Resolving the hook force in the wire pull test: a model with one node and two legs

Problem

A gold wire of diameter D = 25 µm is bonded at two points on the same level, a distance d = 1000 µm apart. A hook at mid-span lifts the wire into two straight legs. The legs just become taut, at zero tension, when the apex is at a height h = 200 µm above the bonds.

(a) Find the tensions in two legs at arbitrary angles a₁ and a₂ to the horizontal under a vertical hook force F.

(b) Set up the smallest elastic model of the loop and find the axial stiffness of its wire.

(c) Solve the symmetric model in closed form. Evaluate it for hook lifts of 1, 2 and 3 µm and compare with (a).

(d) Find the hook force at which the tension reaches an assumed limit of 60 mN. Find the error made by inferring the tension from the unloaded angle.

(e) Solve the model for a loop of the same span and height whose apex lies x₀ = 250 µm from the first bond, and compare again with (a).

Premises and conventions

The wire lies in a vertical plane. The coordinate x runs horizontally from bond 1 towards bond 2, and y runs upwards from bond 1. The wire is weightless and perfectly flexible, so each leg is straight and carries a force along its own axis. Tension counts as positive. The bonds are fixed points that transmit no moment.

The hook is a point on which the wire does not slip. It is free to move sideways, so the force it applies is vertical; F is positive upwards. Loading is static.

The angles a₁ and a₂ belong to the loaded loop. Each is measured at its own bond, between the leg and the horizontal direction towards the other bond, and lies between 0 and 90°. Angles of the unloaded loop are written θ.

Solution

(a) The general statement

Three forces act at the apex: the hook force upwards, the tension T₁ along leg 1 towards bond 1, and the tension T₂ along leg 2 towards bond 2. The horizontal and vertical balances are

T₁ cos a₁ − T₂ cos a₂ = 0,
T₁ sin a₁ + T₂ sin a₂ = F.   (1)

Multiply the second equation by cos a₂ and use the first to replace T₂ cos a₂ by T₁ cos a₁:

T₁ (sin a₁ cos a₂ + cos a₁ sin a₂) = F cos a₂.

The bracket is sin(a₁ + a₂). Substituting back into the horizontal balance gives T₂, so that

T₁ = F cos a₂ / sin(a₁ + a₂),
T₂ = F cos a₁ / sin(a₁ + a₂).   (2)

The determinant of the system (1) is sin(a₁ + a₂), which is positive for the stated angles. The solution is therefore unique. No relation between tension and stretch has entered.

For a symmetric loop a₁ = a₂ = a. With sin 2a = 2 sin a cos a, both tensions become

T = F / (2 sin a).   (3)

(b) The smallest model

A single inclined leg cannot balance a vertical force, because nothing would cancel the horizontal component of its tension. Two legs can. The smallest model thus has one movable node, the apex at (x, y), joined to the bonds by two springs. Their lengths are

L₁ = √(x² + y²),   L₂ = √((d − x)² + y²).

Let ℓ₁ and ℓ₂ be the unstressed lengths, A = πD²/4 the unstressed cross-section and E Young's modulus along the wire. The model wire is assumed to obey Hooke's law in the engineering strain at every load considered. For taut legs, Lᵢ ≥ ℓᵢ, this means

Tᵢ = EA (Lᵢ − ℓᵢ)/ℓᵢ,   i = 1, 2.   (4)

The stored energy is

U(x, y) = EA (L₁ − ℓ₁)²/(2ℓ₁) + EA (L₂ − ℓ₂)²/(2ℓ₂).

By the principle of virtual work, the force applied to the node in equilibrium equals the gradient of U. A vertical hook force requires

∂U/∂x = 0,   ∂U/∂y = F.   (5)

The model obtains its tensions from the elongations through (4) and its hook force from the energy through (5). Neither step uses (2), so the outcome can be compared with (2).

To fix E, assume that the wire is a single crystal with a cube axis along its length. Under a uniaxial stress σ, with axial strain ε and transverse strain ε′, the cubic stiffness constants give

σ = C₁₁ ε + 2C₁₂ ε′,   0 = C₁₂ ε + (C₁₁ + C₁₂) ε′.

Eliminating ε′ leaves

E = σ/ε = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂).

The compiled room-temperature values for gold listed by Blaschke are C₁₁ = 192.44 GPa and C₁₂ = 162.98 GPa. They give E = 43.0 GPa. With A = 491 µm², the axial stiffness is EA = 21.1 N. The forces calculated below belong to this model wire, with its assumed orientation and linear law.

(c) The symmetric loop in closed form

Put b = d/2. Both legs have the unstressed length and unloaded angle

ℓ = √(b² + h²) = 538.5 µm,   θ = arctan(h/b) = 21.80°.

The energy is unchanged when x is replaced by d − x. Hence ∂U/∂x vanishes on the line x = b, and the first condition in (5) is met there. One coordinate remains, the height y = h + w, where w is the lift of the hook. Both legs have the length L = √(b² + y²), and

T = EA (L − ℓ)/ℓ,   U = EA (L − ℓ)²/ℓ.   (6)

Since dL/dy = y/L, the hook force is

F = dU/dy = 2EA [(L − ℓ)/ℓ] (y/L) = 2EA y (1/ℓ − 1/L).   (7)

Equations (6) and (7) solve the model for any lift w ≥ 0. The slope of the force curve is

dF/dy = 2EA (1/ℓ − b²/L³).

It is positive because L ≥ ℓ > b, so each hook force corresponds to one lift. At w = 0 the slope is 2EA h²/ℓ³ = 10.8 mN/µm.

Now divide T by F for w > 0. The factor EA (L − ℓ)/ℓ cancels, and y/L = sin a, so

T/F = L/(2y) = 1/(2 sin a).

This is (3), obtained without any expansion in the lift. At a given lift, a change of modulus multiplies T and F by the same factor and leaves their ratio unchanged.

In the table T comes from (6), F from (7), and the loaded angle from tan a = y/b.

w (µm) | a (degrees) | T (mN) | F (mN) | T/F | 1/(2 sin a)
1 | 21.90 | 14.58 | 10.87 | 1.341 | 1.341
2 | 22.00 | 29.22 | 21.89 | 1.335 | 1.335
3 | 22.10 | 43.92 | 33.04 | 1.329 | 1.329

The last two columns agree. The ratio falls as the hook rises, because the legs become steeper.

In every row the tension exceeds the hook force. By (3) this happens when sin a < 1/2, that is, for a < 30°, or for an apex lower than d/(2√3) = 289 µm. Each leg pulls its bond upwards with the force T sin a = F/2 and inwards with the force T cos a = Fb/(2y). At the lift of 2 µm these components are 10.9 mN and 27.1 mN.

(d) Hook force at a given tension

A tension T fixes the strain ε = T/(EA) and the length L = ℓ(1 + ε). The half-span does not change, so L cos a = ℓ cos θ, or

cos a = cos θ/(1 + ε).

Equation (7) can be written F = 2T sin a, and therefore

F = 2T √(1 − cos²θ/(1 + ε)²).   (8)

At the assumed limit T = 60 mN the stress is T/A = 122 MPa and the strain is 0.284 %. The hook has risen by 4.09 µm and the legs stand at 22.20°. Equation (8) gives a hook force of 45.3 mN.

Inserting the unloaded angle in (3) gives instead the estimate T′ = F/(2 sin θ) = 61.1 mN. From (8), its ratio to the tension in the model is

T′/T = sin a/sin θ = √(1 + cot²θ [1 − 1/(1 + ε)²]).

For ε > 0 the square bracket is positive. It is also at most 2ε, because the convex function 1/(1 + ε)² lies above its tangent 1 − 2ε. Together with √(1 + z) ≤ 1 + z/2 for z ≥ 0, this gives

0 < T′/T − 1 ≤ ε cot²θ.   (9)

The unloaded angle thus overestimates the tension. Here the excess is 1.75 %, and the bound (9) is 1.78 %.

As θ tends to zero at a fixed hook force, T′ diverges, whereas the tension in the model stays finite. For an initially straight wire, θ = 0, the square root in (8) is √(2ε) to leading order in the strain. Then F² = 8T³/(EA), and

T = (EA F²)^(1/3)/2

to the same order. The stretch of the wire supplies the angle that (3) needs. By the full equation (8), the straight model wire reaches the assumed limit at a hook force of 9.03 mN.

The unloaded apex height h is varied in the plot, which compares the hook force (8) at T = 60 mN with the value 2T sin θ from the unloaded angle, for d = 1000 µm and EA = 21.1 N. The two nearly coincide for high loops such as the given one, h = 200 µm. Below about h = b√(2ε) = 38 µm the stretch supplies much of the loaded angle, and the model levels off at the straight-wire value while 2T sin θ falls towards zero.

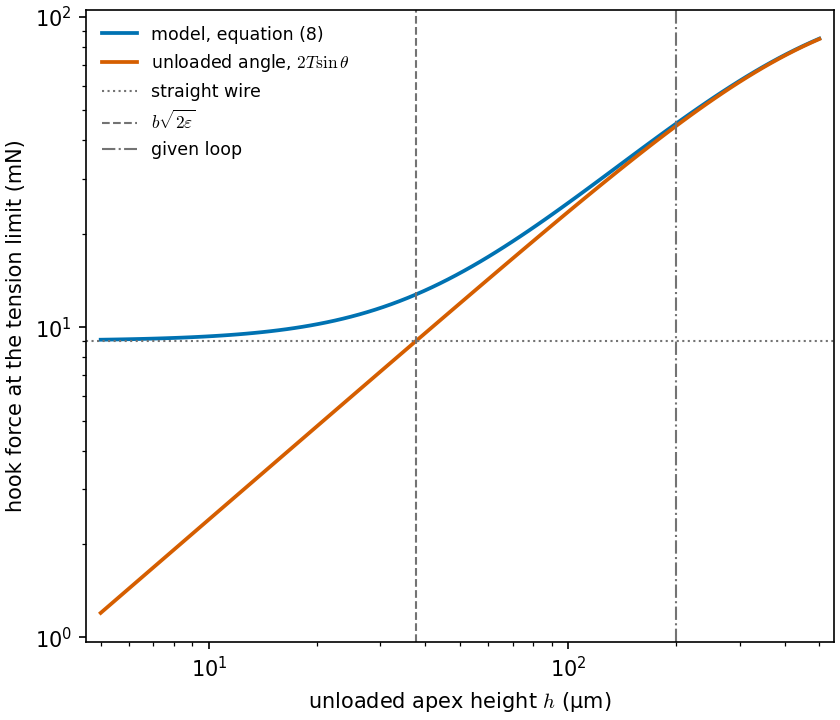

(e) The off-centre loop

A symmetric loop cannot show which cosine belongs to which leg in (2). With the unloaded apex at (x₀, h), the legs differ:

ℓ₁ = √(x₀² + h²) = 320.2 µm,   θ₁ = 38.66°,
ℓ₂ = √((d − x₀)² + h²) = 776.2 µm,   θ₂ = 14.93°.

Their spring constants kᵢ = EA/ℓᵢ are k₁ = 65.9 mN/µm and k₂ = 27.2 mN/µm. Write cᵢ = cos θᵢ and sᵢ = sin θᵢ, and displace the node by u horizontally and w vertically. To first order in the displacement the elongations are

e₁ = c₁u + s₁w,   e₂ = −c₂u + s₂w.

The energy is then U = (k₁e₁² + k₂e₂²)/2, and the conditions (5) become

K₁₁u + K₁₂w = 0,   K₁₂u + K₂₂w = F,

with

K₁₁ = k₁c₁² + k₂c₂²,
K₁₂ = k₁c₁s₁ − k₂c₂s₂,
K₂₂ = k₁s₁² + k₂s₂².

In the determinant the terms in k₁² and k₂² cancel:

Δ = K₁₁K₂₂ − K₁₂² = k₁k₂ (c₁s₂ + s₁c₂)² = k₁k₂ sin²(θ₁ + θ₂).

The displacements are

u = −K₁₂F/Δ,   w = K₁₁F/Δ.   (10)

Insert them in e₁. The terms containing k₁ cancel in the numerator, leaving

e₁ = (s₁K₁₁ − c₁K₁₂) F/Δ = k₂c₂ sin(θ₁ + θ₂) F/Δ.

In the same way e₂ = k₁c₁ sin(θ₁ + θ₂) F/Δ. Multiplying each elongation by its spring constant gives

T₁ = F cos θ₂/sin(θ₁ + θ₂),   T₂ = F cos θ₁/sin(θ₁ + θ₂).   (11)

The spring constants determine the displacements (10) but drop out of the tensions. Equation (11) agrees with (2) to first order in F, since aᵢ − θᵢ is itself of first order in F.

For a finite displacement, differentiate the full energy of part (b) and use (4):

∂U/∂x = T₁ x/L₁ − T₂ (d − x)/L₂,
∂U/∂y = T₁ y/L₁ + T₂ y/L₂.

The four ratios of lengths are cos a₁, cos a₂, sin a₁ and sin a₂, in that order. The conditions (5) are therefore the balances (1), and the model obeys (2) with the loaded angles at every lift for which both legs are taut.

The table compares the two solutions at a lift of 2 µm. In the first-order column, F and u follow from (10), the tensions are kᵢeᵢ, and the angles are the unloaded ones. In the finite-lift column, u is the numerical root of ∂U/∂x = 0, F is ∂U/∂y at that point, the tensions follow from (4), and the angles are the loaded ones.

Quantity | First order | Finite lift
u (µm) | −0.7742 | −0.7763
F (mN) | 35.38 | 35.90
T₁ (mN) | 42.48 | 42.81
T₂ (mN) | 34.33 | 34.44
Angle of leg 1 (degrees) | 38.66 | 39.03
Angle of leg 2 (degrees) | 14.93 | 15.06
T₁/F from the model | 1.201 | 1.192
T₁/F from (2) | 1.201 | 1.192
T₂/F from the model | 0.9703 | 0.9592
T₂/F from (2) | 0.9703 | 0.9592

In each column the model reproduces the general statement. The negative u means that the apex moves towards bond 1 as it rises.

Leg 1, the steeper one, carries the larger tension, as the ratio T₁/T₂ = cos a₂/cos a₁ from (2) requires. This difference rests on the premise that the wire does not slip. A frictionless hook would impose T₁ = T₂, and the horizontal balance in (1) would then demand a₁ = a₂. The symmetric loop of part (c) meets that condition, so its solution holds for a frictionless hook as well.